\section*{The double-gate scale-length bound misapplied to a thick insulator}

The first attempt below is wrong: it treats a physically thick insulator as a capacitance per area.

\subsection*{Premises}

A fin of thickness $t_s=2a$ and permittivity $\varepsilon_s$ fills $|x|<a$. Each face carries an insulator (thickness $t_i$, permittivity $\varepsilon_i$) and an ideal metal gate. The channel runs along $y$; nothing varies along the fin height. Both media are linear and isotropic, without mobile or interface charge.

The potential perturbation from source and drain then obeys Laplace's equation in each layer and vanishes on the gates. The scale length $\lambda$ is the decay length of its slowest mode, $\psi(x)e^{-y/\lambda}$. By Sturm--Liouville theory this mode is nodeless, hence even: $\psi=\cos(x/\lambda)$ in the fin. Define
\begin{equation}
C_i=\frac{\varepsilon_i}{t_i},\qquad
\lambda_0^2=\frac{\varepsilon_s t_s}{2C_i},\qquad
u=\frac{a}{\lambda}<\frac{\pi}{2},\qquad
v=\frac{t_i}{\lambda}.
\end{equation}

Take a silicon fin with $t_s=30$ nm and $\varepsilon_s/\varepsilon_0=11.7$ (compiled static value, Ioffe Institute). The insulator is a model with assumed $t_i=20$ nm and $\kappa_i=\varepsilon_i/\varepsilon_0=200$; results that use these are the model's. It is electrically thin: $t_i/\kappa_i=0.10$ nm.

\subsection*{The wrong attempt}

Replace the insulator by its capacitance:
\begin{equation}\label{eq:cap}
-\varepsilon_s\psi'(a)=C_i\,\psi(a).
\end{equation}
This gives $u\tan u=a^2/\lambda_0^2$; call the resulting length $\lambda_C$. With $\lambda_C^2=a^2/u^2$ and the partial fractions of the cotangent,
\begin{equation}\label{eq:c}
\lambda_C^2=\lambda_0^2+c(u)\,a^2,\qquad
c(u)=\frac{1-u\cot u}{u^2}=\sum_{n=1}^{\infty}\frac{2}{n^2\pi^2-u^2}.
\end{equation}
Every term rises on $0<u<\pi/2$, so $c$ lies between its end values:
\begin{equation}\label{eq:bound}
\lambda_C^2=\frac{\varepsilon_s t_s}{2C_i}+c\,\frac{t_s^2}{4},\qquad
\frac13\le c\le\frac{4}{\pi^2}.
\end{equation}

For the centre parabola $\psi=1-bx^2$, condition \eqref{eq:cap} gives $1/b=a^2+2\lambda_0^2$. Laplace's equation at $x=0$ gives the length $\lambda_P^2=1/(2b)$, so
\begin{equation}
\lambda_P^2=\lambda_0^2+\frac12\,\frac{t_s^2}{4}.
\end{equation}
Since $1/2>4/\pi^2$, $\lambda_P>\lambda_C$.

\textbf{Wrong answer:} $\lambda$ lies between 9.62 and 10.43 nm, with the root at 10.29 nm; the parabola, at 11.40 nm, is a safe overestimate; and $C_i\to\infty$ gives $\lambda\to t_s/\pi$ whatever $t_i$ is.

\subsection*{The symptom}

Continue the mode into the insulator. Laplace's equation and the gate condition require
\begin{equation}\label{eq:ins}
\psi=A\sin\frac{a+t_i-x}{\lambda},\qquad A\sin v=\cos u.
\end{equation}
Over the claimed interval $v$ runs from 1.92 to 2.08, between $\pi/2$ and $\pi$. Thus $A>0$, and the slope on the insulator side of the interface, $-(A/\lambda)\cos v$, is positive. On the silicon side it is $-(\sin u)/\lambda$, negative. The normal displacement changes sign across an uncharged interface, in violation of Gauss's law.

\subsection*{The faulty line}

Equation \eqref{eq:cap} sets the insulator field to $\psi(a)/t_i$, which presumes a linear profile. The sine \eqref{eq:ins} becomes linear for $v\to0$, that is $t_i\ll\lambda$. A large $C_i$ does not ensure this. The bound \eqref{eq:bound} is correct for $\lambda_C$; the mistake is to identify $\lambda_C$ with $\lambda$.

\subsection*{The mended derivation}

Match the displacement using \eqref{eq:ins}:
\begin{equation}\label{eq:true}
-\varepsilon_s\psi'(a)=C_i\,(v\cot v)\,\psi(a)
\quad\Longrightarrow\quad
u\tan u=\frac{a^2}{\lambda_0^2}\,v\cot v .
\end{equation}
Equivalently, $\tan u\tan v=\varepsilon_i/\varepsilon_s$. A nodeless mode has $v<\pi$, and \eqref{eq:true} needs $\cot v>0$. Hence both $u$ and $v$ are below $\pi/2$:
\begin{equation}\label{eq:floor}
\lambda>\frac{2}{\pi}\max(a,t_i).
\end{equation}
As $v\cot v$ falls from 1 while $u\tan u$ rises, $\lambda$ exceeds $\lambda_C$ and grows with $t_i$ at fixed $C_i$. The lower bound in \eqref{eq:bound} therefore survives.

For an upper bound, insert $u\cot u=1-c(u)u^2$ and the same identity for $v$ into \eqref{eq:true}:
\begin{equation}
\frac{(z-p)(z-q)}{z}=\lambda_0^2,\qquad
z=\lambda^2,\quad p=c(u)\,a^2,\quad q=c(v)\,t_i^2 .
\end{equation}
Both brackets are positive, so $z$ is the larger root. There the left side rises with $z$ and falls with $p$ and $q$, so the root rises with $p$ and $q$. Both $c(u)$ and $c(v)$ lie between $1/3$ and $4/\pi^2$, whence
\begin{equation}\label{eq:mended}
\Lambda(1/3)\le\lambda\le\Lambda(4/\pi^2),
\end{equation}
where
\begin{equation}
\Lambda(\gamma)^2=\frac{S+\sqrt{S^2-4\gamma^2a^2t_i^2}}{2},\qquad
S=\lambda_0^2+\gamma\,(a^2+t_i^2).
\end{equation}
For $t_i\to0$ at fixed $C_i$ this reduces to \eqref{eq:bound}.

\subsection*{Size of the error}

Let $\delta=1-\lambda_C/\lambda$. Expanding \eqref{eq:true} with $v\cot v=1-v^2/3+O(v^4)$ at fixed $C_i$, and writing $u_C=a/\lambda_C$,
\begin{equation}\label{eq:delta}
\delta=\frac{(t_i/\lambda_C)^2}{3\,(1+2u_C/\sin 2u_C)}+O(t_i^4).
\end{equation}
The table solves \eqref{eq:true} for assumed thicknesses, with $\kappa_i$ scaled to keep $C_i$ fixed. Every row has $\lambda_C=10.29$ nm. Lengths are in nm.

\begin{center}
\begin{tabular}{cccccc}
$t_i$ & $\kappa_i$ & $\Lambda(1/3)$ & $\lambda$ & $\Lambda(4/\pi^2)$ & $\delta$ (\%)\\
\hline
0.5 & 5 & 9.62 & 10.29 & 10.43 & 0.0056\\
2 & 20 & 9.63 & 10.30 & 10.44 & 0.091\\
10 & 100 & 10.06 & 10.63 & 10.86 & 3.2\\
20 & 200 & 12.86 & 13.72 & 13.97 & 25.0
\end{tabular}
\end{center}

For the first row \eqref{eq:delta} gives 0.0056\,\%. In the last row, the case attempted, $\lambda$ exceeds the claimed ceiling by 32\,\%, and the parabola is 17\,\% too short. Setting $\lambda=\lambda_P$ in \eqref{eq:true} shows that at this $C_i$ the parabola underestimates for $t_i>14.5$ nm.

The true $\lambda$ rises away from $\lambda_C$ as the insulator thickens and crosses $\lambda_P$ at $t_i=14.5$ nm, but it stays between the mended bounds \eqref{eq:mended} throughout. The lengths are plotted against $t_i$ for $t_s=30$ nm, with $C_i$ held fixed by keeping $t_i/\kappa_i=0.10$ nm. Both $\lambda_C$ and $\lambda_P$ are horizontal lines, because they depend on the insulator only through $C_i$.

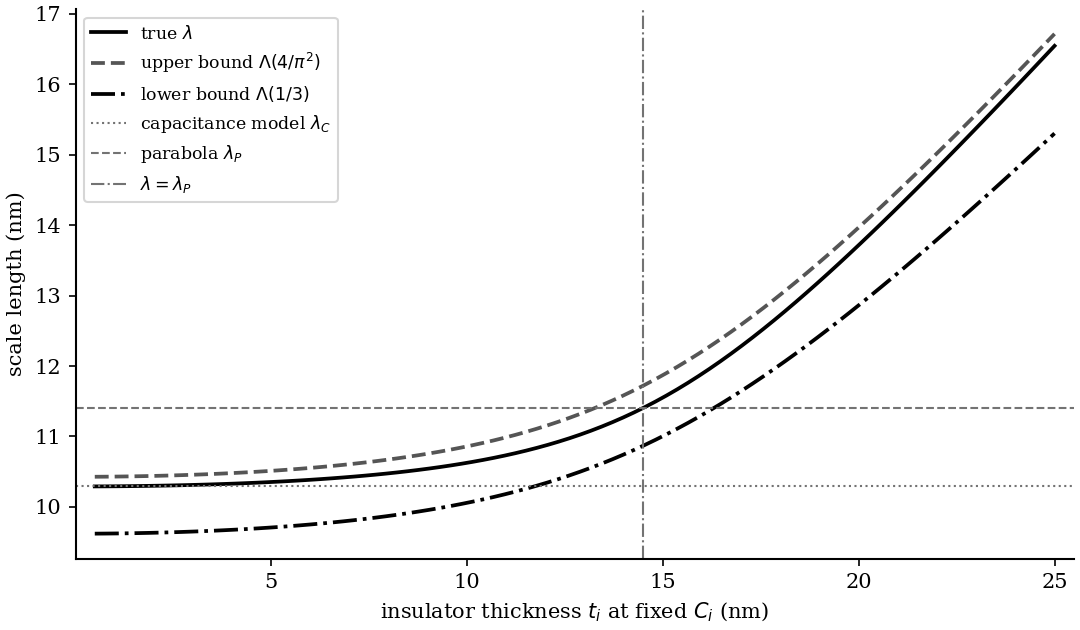

In the limit of an extremely thin insulator, $\lambda_0\to0$, the bounds \eqref{eq:floor} and \eqref{eq:mended} close on $\lambda=(2/\pi)\max(a,t_i)$. The two ways of reaching it differ.

\begin{itemize}
\item Physically thin, $t_i\to0$ at fixed $\varepsilon_i$: $\lambda\to t_s/\pi=9.55$ nm and $\delta\to0$. The bound \eqref{eq:bound} holds with $c\to4/\pi^2$. The parabola gives $t_s/\sqrt8=10.61$ nm, too long by $\pi/\sqrt8-1$, or 11.1\,\%.
\item Electrically thin, $\varepsilon_i\to\infty$ at fixed $t_i>a$: $\lambda\to2t_i/\pi$ and $\delta\to1-a/t_i$. For $t_i=20$ nm the limit is 12.73 nm, and the claimed $t_s/\pi$ is 25\,\% too short.
\end{itemize}